# Optimum scan speed of an acceleration-limited scanner: a two-field model

## Conventions

- Scan axis $y$, step axis $x$. Lengths, speeds and accelerations refer to the wafer.
- Field length $H$ along $y$, slit width $w$ along $y$, pitch $X$ between neighbouring fields along $x$.
- An exposure starts when the leading edge of the field meets the entry edge of the slit. It ends when the trailing edge leaves the exit edge. The travel is

$$L=H+w .$$

- The speed is constant during an exposure. Neighbouring fields are scanned in opposite directions.
- Acceleration along $y$ is bounded by $a$ and can be switched instantly. The reticle follows the wafer motion, enlarged by the reduction ratio $M$, at all times. Hence $a$ is the smaller of the wafer-stage limit and the reticle-stage limit divided by $M$.
- The settling allowance $t_s$ is the total constant-speed time per field outside the exposure: a run-in of $t_s/2$ before it and a run-out of $t_s/2$ after it. Blades block the light outside the field.

## The smallest model

Two fields, A and B, lie side by side. The stage starts at rest, scans A upward at speed $v_1$, reverses, scans B downward at speed $v_2$, and stops. This is the smallest sequence that contains a reversal.

| Phase | Velocity along $y$ | Least duration |
|---|---|---|
| Start | $0\to v_1$ | $v_1/a$ |
| Run-in, A, run-out | $v_1$ | $L/v_1+t_s$ |
| Turn | $v_1\to -v_2$ | $(v_1+v_2)/a$ |
| Run-in, B, run-out | $-v_2$ | $L/v_2+t_s$ |
| Stop | $-v_2\to 0$ | $v_2/a$ |

The least durations of start, turn and stop follow from the bound on acceleration: a velocity change $\Delta v$ takes at least $|\Delta v|/a$. Adding the rows gives a lower bound on the total time,

$$T_{AB}\ \ge\ T(v_1)+T(v_2),\qquad T(v)=\frac{L}{v}+\frac{2v}{a}+t_s .$$

The two speeds have separated. Each field carries its own exposure, its own $t_s$ and a velocity change of $2v$.

**When the bound is reached.** The upward scan ends with the slit at the far edge of the field row. The downward scan starts at the same $y$. The net displacement between the exposures must therefore vanish. Take $v_1=v_2=v$ and a turn at constant acceleration $-a$:

$$v\,\frac{t_s}{2}+\int_0^{2v/a}(v-at)\,dt-v\,\frac{t_s}{2}=0 .$$

The integral is zero and the two constant-speed pieces cancel. Equal speeds thus satisfy the geometry with no extra time along $y$.

**Step along $x$.** The step must be finished within the turn, so that the run-in begins with the $x$ axis at rest. With acceleration bounded by $a_x$, the stage accelerates over $X/2$ and brakes over $X/2$:

$$\frac{X}{2}=\frac{a_x}{2}\left(\frac{t_x}{2}\right)^2\quad\Rightarrow\quad t_x=2\sqrt{\frac{X}{a_x}} .$$

The condition $t_x\le 2v/a$ becomes

$$v\ \ge\ v_x=a\sqrt{\frac{X}{a_x}} .$$

For $v\ge v_x$ the pair takes exactly $2T(v)$. For $v<v_x$ the stage has to wait for the step, and the pair takes longer than $2T(v)$.

**Dose.** For uniform irradiance $I$ in the slit, a resist point is lit for $w/v$ and receives $D=Iw/v$. The lamp light is attenuated to $I=Dv/w$, which keeps $D$ fixed as $v$ changes. The largest irradiance $I_{\max}$ sets a ceiling

$$v\ \le\ v_{\max}=\frac{I_{\max}w}{D} .$$

## Closed solution

Differentiate the time per field:

$$\frac{dT}{dv}=-\frac{L}{v^2}+\frac{2}{a} .$$

The derivative is negative below, zero at, and positive above

$$\boxed{v^*=\sqrt{\frac{a(H+w)}{2}}}$$

Insert $2/a=L/v^{*2}$ into $T$:

$$T(v)=t_s+\frac{L}{v^*}\left(\frac{v^*}{v}+\frac{v}{v^*}\right).$$

At $v=v^*$ the bracket equals 2, and $L/v^*=\sqrt{2L/a}$. Hence

$$\boxed{T^*=2\sqrt{\frac{2(H+w)}{a}}+t_s}$$

Completing the square gives the excess at any other speed:

$$T(v)-T^*=\frac{L}{v}\left(1-\frac{v}{v^*}\right)^2\ \ge\ 0 .$$

Equality requires $v=v^*$. For the pair, $T_{AB}\ge T(v_1)+T(v_2)\ge 2T^*$, and both equalities hold at $v_1=v_2=v^*$ if $v_x\le v^*\le v_{\max}$. Allowing different speeds for the two directions therefore brings no gain.

Three consequences:

1. **Equal shares.** At the optimum the exposure travel and the velocity reversal take the same time, $L/v^*=2v^*/a=\sqrt{2L/a}$.
2. **Settling.** $t_s$ adds to $T^*$ and leaves $v^*$ unchanged.
3. **Stroke.** The distance between the turning points is $L+vt_s+v^2/a$. At the optimum $v^{*2}/a=L/2$, so the stroke is $\tfrac32L+v^*t_s$.

## Numbers for an i-line scanner with short fields

The exercise gives fields of length $H=$ 10 mm at a pitch $X=$ 10 mm. The scanner is a model with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Slit width $w$ | 8 mm |
| Scan acceleration $a$ | 10 m/s² |
| Step acceleration $a_x$ | 20 m/s² |
| Settling allowance $t_s$ | 20 ms |
| Resist dose $D$ | 0.05 J/cm² |
| Largest irradiance $I_{\max}$ | 2.5 W/cm² |

The travel is $L=$ 18 mm. The results are:

- optimum speed $v^*=$ 0.300 m/s
- exposure travel time $L/v^*=$ 60 ms
- velocity reversal time $2v^*/a=$ 60 ms
- time per field $T^*=$ 140 ms
- time for the pair $2T^*=$ 280 ms
- stroke between turning points 33 mm

**Check of the premises.** The step needs $t_x=$ 44.7 ms, which is shorter than the turn. Equivalently, $v_x=$ 0.224 m/s lies below $v^*$. The dose ceiling $v_{\max}=$ 0.400 m/s lies above $v^*$. The optimum is therefore admissible.

**Either side of the optimum.** The speeds $\tfrac45v^*$ and $\tfrac54v^*$ both lie between $v_x$ and $v_{\max}$.

| Speed | $v$ (m/s) | $L/v$ (ms) | $2v/a$ (ms) | $T$ (ms) |
|---|---|---|---|---|
| $\tfrac45v^*$ | 0.240 | 75 | 48 | 143 |
| $v^*$ | 0.300 | 60 | 60 | 140 |
| $\tfrac54v^*$ | 0.375 | 48 | 75 | 143 |

The outer rows have equal $T$ because $v/v^*\to v^*/v$ leaves the bracket in $T(v)$ unchanged. The two partial times change places.

The time per field $T(v)$ is lowest at the speed where the falling exposure time $L/v$ crosses the rising reversal time $2v/a$. The three times are plotted against the scan speed for fixed $L=$ 18 mm, $a=$ 10 m/s² and $t_s=$ 20 ms. The curves extend beyond the admissible range: below $v_x=$ 0.224 m/s, $T(v)$ is only a lower bound because of the step, and speeds above $v_{\max}=$ 0.400 m/s are excluded by the dose.

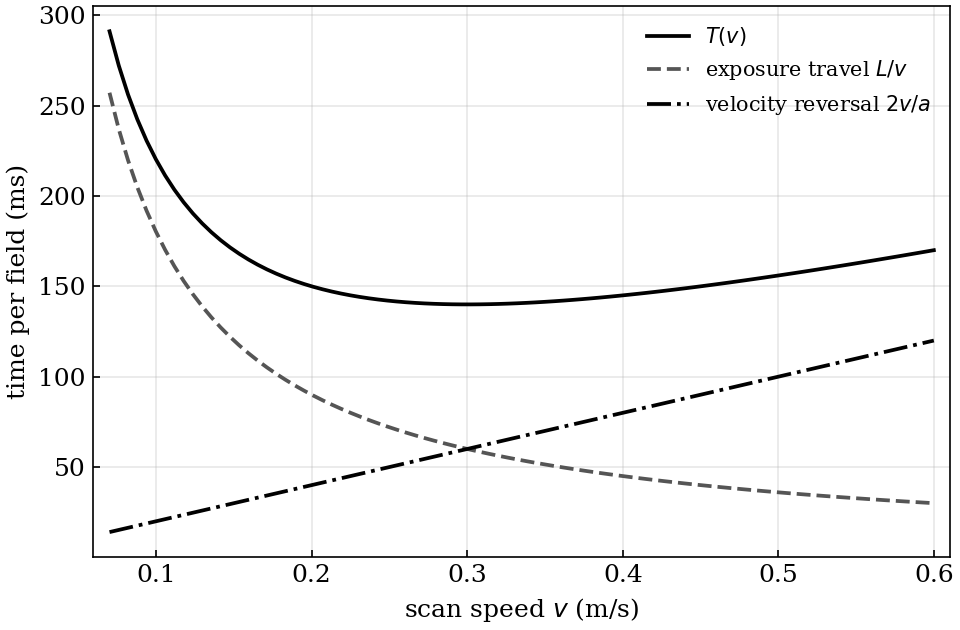

## Comparison with the general statement

**A row of $N$ fields, rest to rest.** The start and stop contribute velocity changes $v_1$ and $v_N$. Each turn contributes $v_i+v_{i+1}$. Every speed thus occurs twice in the sum, and

$$T_{\text{row}}\ \ge\ \sum_{i=1}^{N}T(v_i)\ \ge\ N\,T^* .$$

The bound is reached when all speeds equal $v^*$, under the same conditions on step and dose. The two-field model hence gives the general time per field with no correction in $N$.

**A different clock.** Let the clock run from the beginning of the first exposure to the end of the last. Now $N$ exposures share $N-1$ turns:

$$T_{\text{window}}=\frac{NL}{v}+(N-1)\left(\frac{2v}{a}+t_s\right),\qquad N\ge2 .$$

Setting the derivative to zero gives

$$v_N=v^*\sqrt{\frac{N}{N-1}} .$$

For two fields this is $\sqrt2\,v^*=$ 0.424 m/s, which lies above $v_{\max}$ in the model. As $N\to\infty$, $v_N\to v^*$. The general formula therefore describes either a row timed from rest to rest or the limit of a long row timed between exposures.

## What short fields cost

The time $T^*-t_s$ grows as $\sqrt{H+w}$, not in proportion to $H$. For every $H>0$,

$$T^*>2\sqrt{\frac{2w}{a}}+t_s .$$

With the assumed parameters the right-hand side is 100 ms. Shortening the field cannot bring $T^*$ below it.

Compare the pair A, B with one field of length $2H$ and the same pitch $X$. Both cover the area $2HX$. The long field has

$$v^*_{2H}=\sqrt{\frac{a(2H+w)}{2}},\qquad T^*_{2H}=2\sqrt{\frac{2(2H+w)}{a}}+t_s .$$

Its optimum speed is 0.374 m/s, still below the dose ceiling, and its time is 170 ms. The pair of short fields takes 280 ms, a factor of 1.65 more time for the same area.

The factor exceeds 1 for any positive $H$, $w$, $a$ and $t_s\ge0$. The settling allowance is paid twice instead of once, and

$$2\sqrt{H+w}=\sqrt{4H+4w}>\sqrt{2H+w} .$$

## When the dose ceiling takes over

Since $dT/dv<0$ below $v^*$, a ceiling with $v_x\le v_{\max}<v^*$ makes $v_{\max}$ the best admissible speed. Speeds below $v_x$ cannot compete, because their time per field is at least $T(v)>T(v_{\max})$.

The changeover $v^*=v_{\max}$ occurs at the acceleration

$$a_c=\frac{2v_{\max}^2}{H+w} .$$

For the short field this is 17.8 m/s², larger than the assumed $a$. The model scanner is therefore acceleration-limited, and $v^*$ is its optimum scan speed.